# Slowing-down age of an electron in a calixarene film

**Student:** A 500 eV beam electron enters a calixarene film with a definite direction. Why should its position at 20 eV be Gaussian, with one-axis variance

$$\sigma_D^2=\frac23\int_{E_1}^{E_0}\frac{\lambda(E)}{S(E)}\,dE\;?$$

**Lecturer:** Start with the premises. Here $\lambda$ is the transport mean free path and $S=-dE/ds>0$ the stopping power along the path $s$. The film is homogeneous, isotropic and treated as unbounded; the electron starts at a point inside it with energy $E_0$. We follow this electron, not the secondaries it sets free. Continuous slowing down makes $E$ a function of $s$.

Deflections are independent and azimuthally symmetric. Over $ds$ the mean direction shrinks by the fraction $ds/\lambda$, which defines $\lambda$. For $s''<s'$ the unit direction vectors therefore satisfy

$$\langle\boldsymbol\Omega(s')\cdot\boldsymbol\Omega(s'')\rangle=\exp\!\left[-\int_{s''}^{s'}\frac{du}{\lambda(u)}\right].$$

Integrating the direction twice along the path gives

$$\langle r^2\rangle=2\int_0^s ds'\int_0^{s'}ds''\exp\!\left[-\int_{s''}^{s'}\frac{du}{\lambda(u)}\right].$$

If $s\gg\lambda$ and $\lambda$ changes slowly over one transport mean free path, the inner integral tends to $\lambda(s')$. Then $\langle r^2\rangle_D=2\int\lambda\,ds=2\int\lambda\,dE/S$, and one axis carries a third of it.

**Student:** That is a variance. Where is the Gaussian?

**Lecturer:** In the diffusion limit the density obeys $\partial n/\partial s=(\lambda/3)\nabla^2n$. The coefficient follows from $d\langle r^2\rangle/ds=2\lambda$, since three-dimensional diffusion gives six times the coefficient. Define the age, which has the dimension of an area:

$$\tau=\int_{E_1}^{E_0}\frac{\lambda}{3S}\,dE,\qquad \frac{\partial n}{\partial\tau}=\nabla^2n,\qquad n=\frac{e^{-r^2/4\tau}}{(4\pi\tau)^{3/2}}.$$

The last expression is the solution for a point start. Its one-axis variance is $2\tau=\sigma_D^2$.

## What dimensions fix

**Student:** Could I have guessed the scaling without the transport argument?

**Lecturer:** Part of it. Take power laws $\lambda=\lambda_0(E/E_0)^p$ and $S=S_0(E/E_0)^{-q}$. The four quantities $E_0,E_1,S_0,\lambda_0$ contain two independent dimensions, energy and length, so two ratios remain:

$$\frac{\langle r^2\rangle}{\lambda_0^2}=F\!\left(K,\frac{E_1}{E_0}\right),\qquad K=\frac{L}{\lambda_0},\qquad L=\frac{E_0}{S_0}.$$

The function $F$ also depends on the exponents. Diffusion makes $F$ linear in $K$. With $\mu=p+q+1>0$,

$$\sigma_D^2=\frac23\lambda_0L\,\frac{1-(E_1/E_0)^\mu}{\mu}.$$

**Student:** What happens at the two ends of the energy range?

**Lecturer:** For $E_1\ll E_0$ the fraction tends to $1/\mu$, with relative correction $-(E_1/E_0)^\mu$. For a small fractional loss $\delta=1-E_1/E_0$, Taylor expansion gives

$$\sigma_D^2=\frac23\lambda_0L\,\delta\left[1-\frac{\mu-1}{2}\delta+\dots\right].$$

The linear law meets the plateau at $\delta=1/\mu$, which lies inside the energy range when $\mu>1$.

**Student:** And the exponents themselves?

**Lecturer:** Put $\Lambda=\ln(E_0/E_1)$. The fraction is $(1-e^{-\mu\Lambda})/\mu$. For $\mu\Lambda\ll1$ it is $\Lambda(1-\mu\Lambda/2)$, so equal logarithmic energy intervals contribute equally at leading order. For $\mu\Lambda\gg1$ it is $1/\mu$ with relative correction $-e^{-\mu\Lambda}$, and the high energies dominate. The two leading forms meet at $\mu\Lambda=1$.

## Numbers for the film

**Student:** You have no measured $\lambda$ or $S$ for this film.

**Lecturer:** So the numbers belong to a model film. I assume $\lambda_0=$ 3 nm and $S_0=$ 20 eV/nm at 500 eV, with assumed exponents $p=1/2$ and $q=0$. Thus $\mu=3/2$. With $g=\sqrt{E_1/E_0}$,

$$\sigma_D^2=\frac49\lambda_0L(1-g^3).$$

The path length is 24 nm, $K$ is 8.33, and $\sigma_D$ is 5.75 nm. The linear law and the plateau cross at $E_1=E_0/3$, or 167 eV.

**Student:** If I double the beam energy, does the blur double?

**Lecturer:** Keep the material fixed, so that $\lambda\propto E^{1/2}$ and $S$ is constant. Then $\sigma_D^2\propto E_0^{3/2}-E_1^{3/2}$. For $E_1\ll E_0$ this gives $\sigma_D\propto E_0^{3/4}$, with relative correction $-\tfrac12(E_1/E_0)^{3/2}$. Doubling $E_0$ at the same $E_1$ multiplies $\sigma_D$ by 1.69. Also $K\propto E_0^{1/2}$, so a higher starting energy moves this model further into diffusion.

## When the electron remembers its direction

**Student:** Your derivation discarded direction memory. What does that cost?

**Lecturer:** Measure path by $d\theta=ds/\lambda$, with total $\Theta$. Then

$$\langle r^2\rangle=2\int_0^\Theta\lambda(\theta)J(\theta)\,d\theta,\qquad J=\int_0^\theta\lambda(\theta')e^{-(\theta-\theta')}d\theta'.$$

Integrate $J$ by parts:

$$J=\lambda(\theta)-\lambda_0e^{-\theta}-\int_0^\theta\frac{d\lambda}{d\theta'}e^{-(\theta-\theta')}d\theta'.$$

Let $\lambda$ be a smooth function of $\theta/\Theta$, with $\Theta\gg1$. The second term contributes $-2\lambda_0^2$ to $\langle r^2\rangle$. In the third, the integral tends to $d\lambda/d\theta$, which contributes $-(\lambda_1^2-\lambda_0^2)$, where $\lambda_1=\lambda(E_1)$. Hence

$$\frac{\langle r^2\rangle}{3}=\sigma_D^2-\frac{\lambda_0^2+\lambda_1^2}{3}+\dots$$

The leading correction depends on the two end points alone.

**Student:** Can you check that without another expansion?

**Lecturer:** Yes, in the model. There $\theta=2(1-\sqrt{E/E_0})\,K$, so $\lambda=\lambda_0\left(1-\tfrac12\theta/K\right)$ is linear in $\theta$. The integrals close:

$$F=\frac{4K}{3}(1-g^3)-1-g^2+\frac{1}{2K^2}+2\left(1+\frac1{2K}\right)\left(g-\frac1{2K}\right)e^{-2K(1-g)}.$$

The first term is diffusion, and the next two are the end-point correction. For the model film $\sqrt{\langle r^2\rangle/3}$ is 5.47 nm, below the diffusion value of 5.75 nm.

**Student:** Now make deflection weak. Surely the formula fails for small $K$.

**Lecturer:** The diffusion formula does; the double path integral still holds. Expand its exponential to first order. A path element at $u$ separates pairs of points with total weight $u(s-u)$, so

$$\langle r^2\rangle=s^2-2\int_0^s\frac{u(s-u)}{\lambda(u)}\,du+\dots$$

This is ballistic motion with its first correction. In the model,

$$F=K^2(1-g^2)^2-\frac{8K^3}{15}\left(1-5g^2+5g^3-g^5\right)+\dots$$

Equating the two leading laws locates the crossover:

$$K_c=\frac{4(1-g^3)}{3(1-g^2)^2}.$$

Here $K_c$ is 1.44, below the film's $K$. At the same $E_1/E_0$, the closed form gives:

| $K$ | $\langle r^2\rangle/s^2$ | $\langle r^2\rangle/\langle r^2\rangle_D$ |
|---|---|---|
| 0.1 | 0.953 | 0.0664 |
| 8.33 | 0.156 | 0.906 |
| 100 | 0.0142 | 0.992 |

**Student:** Translate that into $\lambda_0$ and $S_0$.

**Lecturer:** Hold the energies fixed. For small $\lambda_0$ the root-mean-square displacement from the start per axis, $\sqrt{\langle r^2\rangle/3}$, grows as $\lambda_0^{1/2}$; for large $\lambda_0$ it saturates at $s/\sqrt3$. The crossover is $\lambda_0=L/K_c$, or 17.4 nm at the assumed $S_0$. For small $S_0$ the same displacement $\sqrt{\langle r^2\rangle/3}$ falls as $S_0^{-1/2}$, and for large $S_0$ as $S_0^{-1}$. That crossover is $S_0=E_0/(\lambda_0K_c)$, or 116 eV/nm at the assumed $\lambda_0$.

The transport mean free path $\lambda_0$ is varied in the plot of the mean-square displacement per axis, $\langle r^2\rangle/3$, with $E_0=$ 500 eV, $E_1=$ 20 eV and $S_0=$ 20 eV/nm held fixed in the model. The full result follows the diffusion line at small $\lambda_0$, bends away from it around the crossover and approaches the ballistic limit of 192 nm² from below.

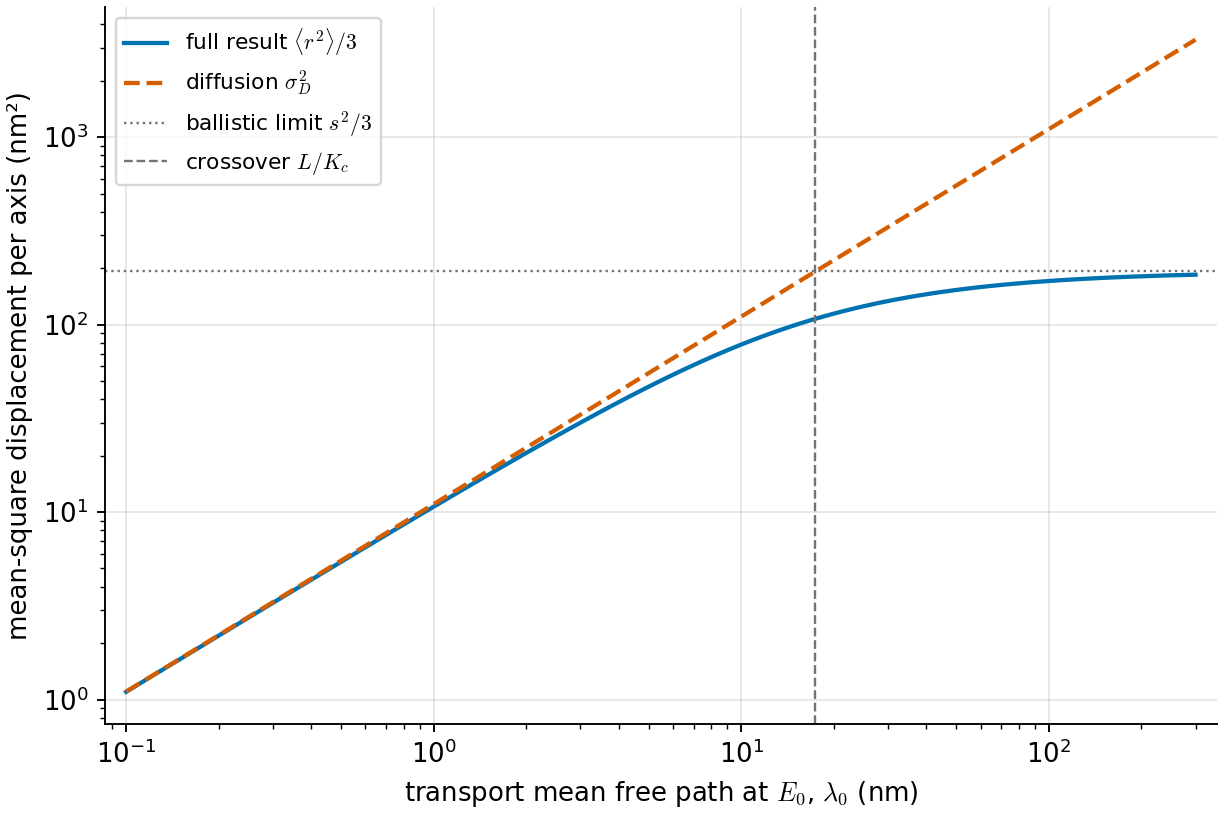

**Student:** Then the small-loss law linear in $\delta$ cannot reach down to $\delta=0$.

**Lecturer:** Correct. Near the start $\lambda\approx\lambda_0$, and the ballistic $s^2$ meets the diffusive $2\lambda_0s$ at $s=2\lambda_0$. The corresponding loss is $2\lambda_0S_0$, or 120 eV. The linear diffusive law needs $1/K\ll\delta\ll1$. Its estimated boundaries, $\delta=2/K$ and $\delta=2/3$, are in that order when $K>3$, as they are here.

## The beam direction

**Student:** My first objection stands: the beam points downward, so the cloud's centre must move.

**Lecturer:** It moves along the initial direction by

$$\bar z=\int_0^s e^{-\theta(s')}ds'=\lambda_0\left[1-\frac1{2K}-\left(g-\frac1{2K}\right)e^{-2K(1-g)}\right].$$

The second equality uses the model. The shift is 2.82 nm for this film. For $K\gg1$ it tends to $\lambda_0$, while $\sigma_D$ grows as $\lambda_0K^{1/2}$. The displacement of the centre relative to the width therefore vanishes as $K^{-1/2}$.

The quantity $\langle r^2\rangle/3$ is the second moment about the starting point, averaged over three axes. About the moving centre, the axis-averaged variance is $(\langle r^2\rangle-\bar z^2)/3$, and its square root is 5.23 nm. Its leading correction to $\sigma_D^2$ is $-(2\lambda_0^2+\lambda_1^2)/3$.

## When energy is lost in steps

**Student:** You still let energy drain smoothly. Suppose it goes in lumps.

**Lecturer:** Keep the diffusive contribution $2\lambda\,ds$, but let losses have an exponential size distribution with mean $W$. Let the mean path between losses be $W/S_0$, with constant $S_0$. The count ends when the energy passes below $E_1$, so the landing energy is not needed. Let $M(E)$ be the mean of $\int\lambda\,ds$ from energy $E$ to that event. One leg followed by one loss gives

$$M(E)=\frac{W\lambda(E)}{S_0}+\int_{E_1}^{E}\frac{e^{-(E-E')/W}}{W}M(E')\,dE'.$$

Its solution is

$$M(E)=\frac{W\lambda(E)}{S_0}+\frac1{S_0}\int_{E_1}^{E}\lambda(E')\,dE'.$$

To verify it, write $A(E)=\int_{E_1}^{E}\lambda\,dE'$. The integrand in the equation becomes the total derivative of $e^{-(E-E')/W}A(E')/S_0$, so the integral equals $A(E)/S_0$.

**Student:** So lumps widen the distribution?

**Lecturer:** In this model they do. The variance becomes

$$\sigma_W^2=\sigma_D^2+\frac{2\lambda_0W}{3S_0}.$$

Small $W$ recovers continuous slowing down; large $W$ leaves the first leg dominant, with variance proportional to $W$. The terms are equal at $W_c=\tfrac23E_0(1-g^3)$, or 331 eV. For an assumed $W=$ 20 eV, $\sigma_W$ is 5.92 nm.

**Student:** Which omitted effect matters more for the film?

**Lecturer:** Compare their separate leading shifts in the axis-averaged second moment about the starting point. Direction memory contributes −3.12 nm², and stepwise loss contributes 2 nm². For these assumed inputs the memory shift has the larger magnitude, and both are smaller than $\sigma_D^2=$ 33.1 nm².